\section{Auger heating of a dense electron--hole plasma}

A laser pulse has left $n$ electrons and $n$ holes per unit volume in a semiconductor. In an Auger event one electron and one hole recombine, and a third carrier takes up the energy they release. The plasma loses a pair but keeps the energy, so it stays hotter than the lattice. The excess temperature follows from five premises.

\begin{enumerate}
\item Pairs vanish by Auger recombination at the rate
\begin{equation}
\frac{dn}{dt}=-Cn^3 ,
\end{equation}
where the constant $C$ sums the events with an electron and with a hole as third carrier.
\item The bands are parabolic and both carrier types obey Boltzmann statistics at one temperature $T_e$. With $w$ the kinetic energy divided by $kT_e$, the mean kinetic energy of a carrier is
\begin{equation}
kT_e\,\frac{\int_0^\infty w^{3/2}e^{-w}\,dw}{\int_0^\infty w^{1/2}e^{-w}\,dw}=\frac32\,kT_e ,
\end{equation}
so the kinetic energy per volume of electrons and holes together is $K=3nkT_e$.
\item The excess over the energy at lattice temperature $T_L$,
\begin{equation}
W=K-3nkT_L=3nk(T_e-T_L),
\end{equation}
passes to the lattice at the rate $W/\tau_e$. The time $\tau_e$ may depend smoothly on $n$, which admits screening.
\item The gap $E_g$ and $T_L$ are constant.
\item The pulse is over. There is no transport and no other generation or recombination.
\end{enumerate}

Two dimensionless numbers describe the plasma:
\begin{equation}
x=Cn^2\tau_e ,\qquad q=\frac{d\ln\tau_e}{d\ln n}.
\end{equation}
The first is the fraction of pairs lost per cooling time, at the present rate. The second vanishes for a constant $\tau_e$. The result, reached below by two routes, is
\begin{equation}
T_e-T_L=Cn^2\tau_e\,\frac{E_g+3kT_L}{3k}\,\bigl[1+(3+q)x+O(x^2)\bigr].
\end{equation}
For $(3+q)x\ll1$ the bracket is replaced by 1. If also $3kT_L\ll E_g$, the excess temperature takes the short form
\begin{equation}
T_e-T_L\simeq\frac{Cn^2E_g\tau_e}{3k}.
\end{equation}

\subsection{Route 1: a differential equation for the temperature}

The recombining pair gives its gap energy and its kinetic energy to the third carrier. The total kinetic energy of the plasma therefore rises by $E_g$ per event. With $Cn^3$ events per volume and time, the energy balance is
\begin{equation}
\frac{d}{dt}(3nkT_e)=Cn^3E_g-\frac{3nk(T_e-T_L)}{\tau_e}.
\end{equation}
The product rule and $dn/dt=-Cn^3$ turn the left side into
\begin{equation}
3nk\frac{dT_e}{dt}-3kT_e\,Cn^3 .
\end{equation}
Move the second term to the right and divide by $3nk$:
\begin{equation}
\frac{dT_e}{dt}=Cn^2\left(\frac{E_g}{3k}+T_e\right)-\frac{T_e-T_L}{\tau_e}.
\end{equation}
The term $Cn^2T_e$ arises because the kinetic energy of the lost pair is now shared by fewer carriers.

Set $\theta=T_e-T_L$ and $A=E_g/(3k)+T_L$, and multiply by $\tau_e$:
\begin{equation}
\tau_e\frac{d\theta}{dt}=x(A+\theta)-\theta .
\end{equation}
The coefficient $x$ itself drifts as pairs disappear. From its definition, $d\ln x/d\ln n=2+q$, and $d\ln n/dt=-Cn^2=-x/\tau_e$, so
\begin{equation}
\tau_e\frac{dx}{dt}=-(2+q)x^2 .
\end{equation}

Two plasmas with the same density history but different starting temperatures differ by $\delta$, which obeys $\tau_e\,d\delta/dt=-(1-x)\delta$. For $x<1$ the difference decays. For small $x$ it does so within a few $\tau_e$, and the temperature then follows the present density. Look for this quasi-steady solution as a series,
\begin{equation}
\theta=a\,x+b\,x^2+\dots
\end{equation}
Its time derivative is
\begin{equation}
\tau_e\frac{d\theta}{dt}=-(2+q)\,a\,x^2+O(x^3).
\end{equation}
A drift of $b$ through a density-dependent $q$ enters at order $x^3$. Now compare powers of $x$ in the equation for $\theta$:
\begin{align}
\text{order }x:&\quad 0=A-a, & a&=A,\\
\text{order }x^2:&\quad -(2+q)A=A-b, & b&=(3+q)A .
\end{align}
Hence $\theta=Ax[1+(3+q)x+\dots]$, which is the stated result.

Setting $d\theta/dt=0$ gives $\theta=Ax/(1-x)=A(x+x^2+\dots)$. This has the correct first term. Its second term lacks the contribution $(2+q)Ax^2$, which comes from the lag of the temperature behind the falling density.

\subsection{Route 2: a sum over past recombination events}

This route follows energy packets and assigns a temperature at the end. One event raises $K$ by $E_g$. It also removes a pair from the reference energy $3nkT_L$, which falls by $3kT_L$. The excess $W$ therefore rises by
\begin{equation}
D=E_g+3kT_L .
\end{equation}
Cooling is linear in $W$, so each packet $D$ decays independently of the others. The present excess is the sum of what remains of all packets.

Let $n$, $\tau_e$, $x$ and $q$ denote present values, and let $s$ be the time before the present in units of $\tau_e$. Integrating $dn/dt=-Cn^3$ backwards gives the earlier density
\begin{equation}
n(s)=\frac{n}{\sqrt{1-2xs}} .
\end{equation}
Let the pulse have ended at $s=s_a$, with $2xs_a<1$. A packet released at $s$ has survived by the factor $e^{-g(s)}$, where
\begin{equation}
g(s)=\int_0^s\frac{\tau_e}{\tau_e(n(s'))}\,ds' .
\end{equation}
With $W_a$ the excess energy left by the pulse, the sum over packets is
\begin{equation}
W=Cn^3\tau_eD\int_0^{s_a}\frac{e^{-g(s)}}{(1-2xs)^{3/2}}\,ds+W_a e^{-g(s_a)} .
\end{equation}

Expand at fixed $s_a$ to first order in $x$. The event rate was higher in the past:
\begin{equation}
(1-2xs)^{-3/2}=1+3xs+O(x^2).
\end{equation}
The earlier density was $n(1+xs+\dots)$, so the earlier cooling time was $\tau_e(1+qxs+\dots)$, and
\begin{equation}
g(s)=s-\frac{q\,x\,s^2}{2}+O(x^2),\qquad
e^{-g(s)}=e^{-s}\left(1+\frac{q\,x\,s^2}{2}\right)+O(x^2).
\end{equation}
For a plasma many cooling times old, drop the terms that carry $e^{-s_a}$. The integral becomes
\begin{equation}
\int_0^\infty e^{-s}\left(1+3xs+\frac{q\,x\,s^2}{2}\right)ds=1+(3+q)x .
\end{equation}
Finally insert $W=3nk(T_e-T_L)$ and divide by $3nk$:
\begin{equation}
T_e-T_L=Cn^2\tau_e\,\frac{E_g+3kT_L}{3k}\,[1+(3+q)x].
\end{equation}
The packet sum thus reproduces both terms of Route 1.

The plot below shows the excess temperature divided by its leading term $Ax$, for constant $\tau_e$ ($q=0$), a plasma 8 cooling times old and $W_a=0$. The line $1+3x$ follows the packet sum at small $x$ and falls below it as $x$ grows. Setting $d\theta/dt=0$ gives too small a correction, because it omits the lag of the temperature behind the falling density.

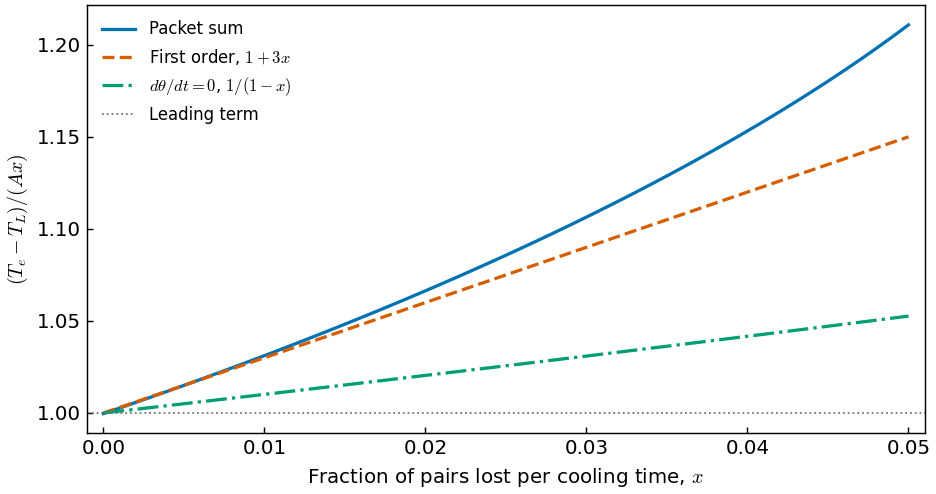

\subsection{What each route assumes}

Both routes use the cubic recombination law, energy conservation in each event, linear cooling, constant $E_g$ and $T_L$, and small $x$. Both also need a plasma old enough to have forgotten its starting temperature. They differ in where temperature enters.

\begin{itemize}
\item Route 1 assumes that the carriers have a common temperature $T_e$ throughout the evolution, with $K=3nkT_e$ at each moment. It obtains the quasi-steady state from a power series in $x$.
\item Route 2 assumes that the excess energy decays linearly, whatever the carrier distribution was in the past. It uses Boltzmann statistics for the reference energy at $T_L$ and for the present conversion of $W$ into $T_e$. It requires $2xs_a<1$ over the plasma's age.
\end{itemize}

Because Route 2 keeps energy and temperature apart, it can be carried over to a degenerate plasma by changing the reference energy and the final conversion.

\subsection{A silicon-gap model at high density}

Take $E_g=$ 1.12 eV, the compiled value for silicon at 300 K (Wing 2021), and set $T_L=$ 300 K. The other parameters define a model. The assumed Auger coefficient is $C=$ 10⁻³¹ cm$^6$/s. Screening is represented by the assumed law
\begin{equation}
\tau_e=\tau_0\left[1+\left(\frac{n}{n_s}\right)^2\right],\qquad
q=\frac{2(n/n_s)^2}{1+(n/n_s)^2},
\end{equation}
with assumed $\tau_0=$ 0.25 ps and $n_s=$ 10²¹ cm$^{-3}$. Each band has an assumed density-of-states mass of 1.0 free-electron masses, $m$. The effective density of states is then
\begin{equation}
N_c(T)=2\left(\frac{mkT}{2\pi\hbar^2}\right)^{3/2},
\end{equation}
which is 2.51 × 10¹⁹ cm$^{-3}$ at $T_L$. Boltzmann statistics require $n\ll N_c$.

\paragraph{Low density.} At $n=$ 10¹⁸ cm$^{-3}$ the ratio $n/N_c(T_L)$ is 0.040. The Boltzmann result gives an excess temperature of 1.2 × 10⁻⁴ K.

\paragraph{High density.} At $n=$ 10²¹ cm$^{-3}$ screening multiplies $\tau_e$ by 2.0, to 0.50 ps. This gives $x=$ 0.050 and a relative second term $(3+q)x=$ 0.20. The first-order Boltzmann formula returns 232 K, and its short form 217 K. But $n/N_c(T_L)$ is now 39.8, so the Boltzmann premise fails and Fermi statistics are needed.

Define the Fermi integrals
\begin{equation}
F_j(\eta)=\frac{1}{\Gamma(j+1)}\int_0^\infty\frac{w^j\,dw}{e^{w-\eta}+1},\qquad \frac{dF_j}{d\eta}=F_{j-1},
\end{equation}
where $\eta$ is the distance of the quasi-Fermi level above the band edge divided by $kT$. Since both bands have the same mass,
\begin{equation}
n=N_c(T)F_{1/2}(\eta),\qquad K(n,T)=3kT\,N_c(T)F_{3/2}(\eta).
\end{equation}
The reference energy is now $K(n,T_L)$. Losing one pair lowers it by $\partial K/\partial n$ at fixed $T_L$, so the packet becomes
\begin{equation}
D_F=E_g+3kT_L\,\frac{F_{1/2}(\eta_L)}{F_{-1/2}(\eta_L)},
\end{equation}
where $\eta_L$ belongs to $n$ and $T_L$. Keeping linear cooling of the excess and the same $C$, the packet sum gives to first order in $x$
\begin{equation}
K(n,T_e)-K(n,T_L)=n\,x\,D_F .
\end{equation}
This equation is solved for $T_e$ at fixed $n$.

\begin{center}
\begin{tabular}{lcc}
First-order quantity & Boltzmann & Fermi \\ \hline
Energy packet per event (eV) & 1.20 & 1.85 \\
Excess energy per pair (eV) & 0.0599 & 0.0926 \\
$T_e-T_L$ (K) & 232 & 769
\end{tabular}
\end{center}

In this model the Fermi calculation gives 3.3 times the Boltzmann temperature rise. Two causes act together. The energy packet is larger, because a lost pair lowers the reference energy by more than $3kT_L$. The mean heat capacity per pair over the rise is also smaller, 1.4 $k$ instead of $3k$.